# Margin comments: inferring Hf–ligand enthalpies from water exchange

**Conventions.** Take $\mathrm{M=Hf(NMe_2)_3}$, $\mathrm{L=NMe_2}$ and $\mathrm{Z=OH}$, with Me for methyl. All species are ideal gases at 298.15 K, and enthalpies are molar, products minus reactants. For X = L or Z, the heterolytic dissociation enthalpy $A_X$ belongs to $\mathrm{MX\to M^++X^-}$ and the deprotonation enthalpy $h_X$ to $\mathrm{HX\to H^++X^-}$. Both dissociations give $\mathrm{M^+}$ in the same state.

**Why the ions cancel.** Split ML and HZ into ions, then join $\mathrm{M^+}$ to $\mathrm{Z^-}$ and $\mathrm{H^+}$ to $\mathrm{L^-}$. Every ion is made once and consumed once, leaving

$$\mathrm{Hf(NMe_2)_4+H_2O\to Hf(NMe_2)_3OH+HNMe_2}.$$

By Hess's law its enthalpy is a bond term plus an acid term:

$$q=(A_L-A_Z)+(h_Z-h_L).\tag{1}$$

**What exchange leaves open.** Adding one constant to both $A_X$ leaves $q$ unchanged. Their common level is fixed by the reactions $\mathrm{MX+H^+\to M^++HX}$, with enthalpies

$$p_X=A_X-h_X,\qquad q=p_L-p_Z.\tag{2}$$

**The data.** The task is to infer $A_L$ and $A_Z$. These readings are made for the exercise, so the results describe a model, not the real compounds. Errors are independent, with zero mean.

| Quantity | Reading (kJ/mol) | Standard deviation (kJ/mol) |
|---|---|---|
| $q$ | −80 | $\sigma_q$ = 4 |
| $p_L$ | −900 | $\sigma_p$ = 10 |
| $p_Z$ | −808 | $\sigma_p$ = 10 |
| $h_L$ | 1655 | $\sigma_L$ = 6 |
| $h_Z$ | 1630 | $\sigma_Z$ = 2 |

**The inversion.** From here on, plain symbols denote readings and hats fitted values. Minimise $\chi^2$, the sum of squared residuals divided by their variances, over $\hat p_L,\hat p_Z,\hat h_L,\hat h_Z$, with $\hat q=\hat p_L-\hat p_Z$. Each $\hat h_X$ occurs in one term, so $\hat h_X=h_X$. With $\lambda=(q-\hat q)/\sigma_q^2$, the other two derivatives vanish when

$$\hat p_L=p_L+\sigma_p^2\lambda,\qquad \hat p_Z=p_Z-\sigma_p^2\lambda.$$

Subtracting gives

$$\lambda=\frac rS,\qquad r=q-p_L+p_Z,\qquad S=\sigma_q^2+2\sigma_p^2.$$

The closure error $r$ = 12 kJ/mol lies within its standard deviation $\sqrt S$ = 14.7 kJ/mol, and $\chi^2_{\min}=r^2/S$ = 0.67. Equation (2) yields $\hat A_X=\hat p_X+h_X$.

**How errors carry through.** The estimates are linear in the readings. Since $\operatorname{var}r=S$ and $\operatorname{cov}(p_Z,r)=-\operatorname{cov}(p_L,r)=\sigma_p^2$,

$$\operatorname{var}\hat A_X=\sigma_p^2-\frac{\sigma_p^4}{S}+\sigma_X^2,\qquad \operatorname{cov}(\hat A_L,\hat A_Z)=\frac{\sigma_p^4}{S}.$$

Thus $\hat A_L$ = 760.6 ± 9.5 kJ/mol and $\hat A_Z$ = 816.4 ± 7.6 kJ/mol, with correlation coefficient 0.64.

**Why the sum is sharper than its parts.** Subtracting twice the covariance from the summed variances gives

$$\operatorname{var}(\hat A_L-\hat A_Z)=\frac{2\sigma_p^2\sigma_q^2}{S}+\sigma_L^2+\sigma_Z^2.$$

The bond term is -55.9 ± 7.4 kJ/mol and the acid term -25.0 ± 6.3 kJ/mol. Both are exothermic: in this model the cation binds hydroxide more strongly than dimethylamide, and water costs less enthalpy to deprotonate than dimethylamine. The acidity errors enter the two terms with opposite signs and cancel in (1), leaving $\operatorname{var}\hat q=2\sigma_p^2\sigma_q^2/S$ and $\hat q$ = -80.9 ± 3.8 kJ/mol.

The errors of $\hat A_L$ and $\hat A_Z$ keep growing as the readings $p_X$ become less precise, while the error of the bond term levels off at 7.5 kJ/mol, because exchange constrains the difference of the $A_X$ but not their common level. The figure shows these standard deviations against $\sigma_p$, with $\sigma_q$ = 4, $\sigma_L$ = 6 and $\sigma_Z$ = 2 kJ/mol held fixed. The error of $\hat q$ approaches $\sigma_q$ from below and stays smaller than those of both the bond and the acid term.

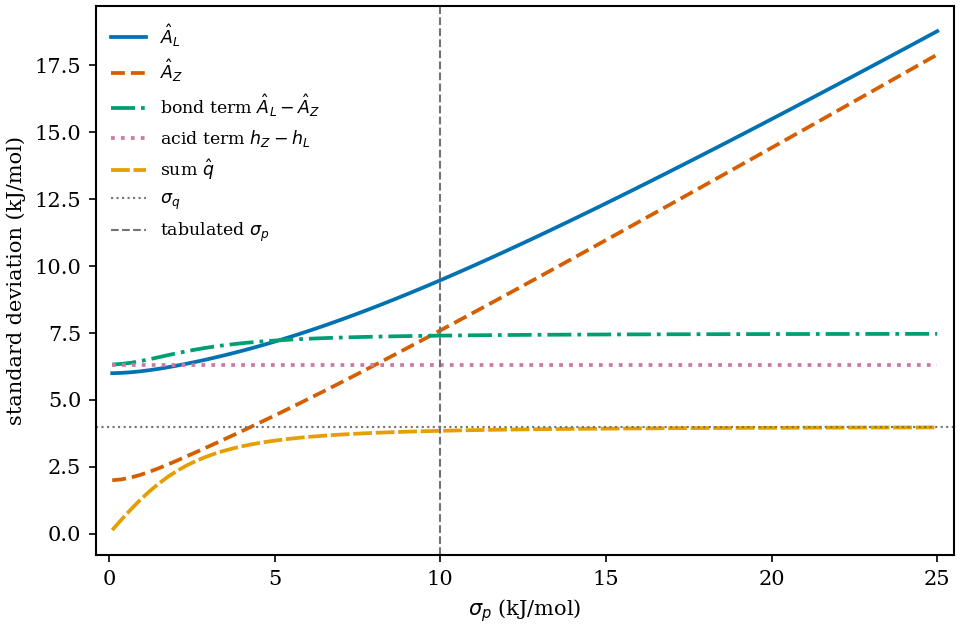

**What closure cannot check.** Neither acidity appears in $r$. A bias in $h_X$ therefore shifts $\hat A_X$ by the same amount and changes the split between bond and acid terms, while $\hat q$ and $\chi^2_{\min}$ stay unchanged.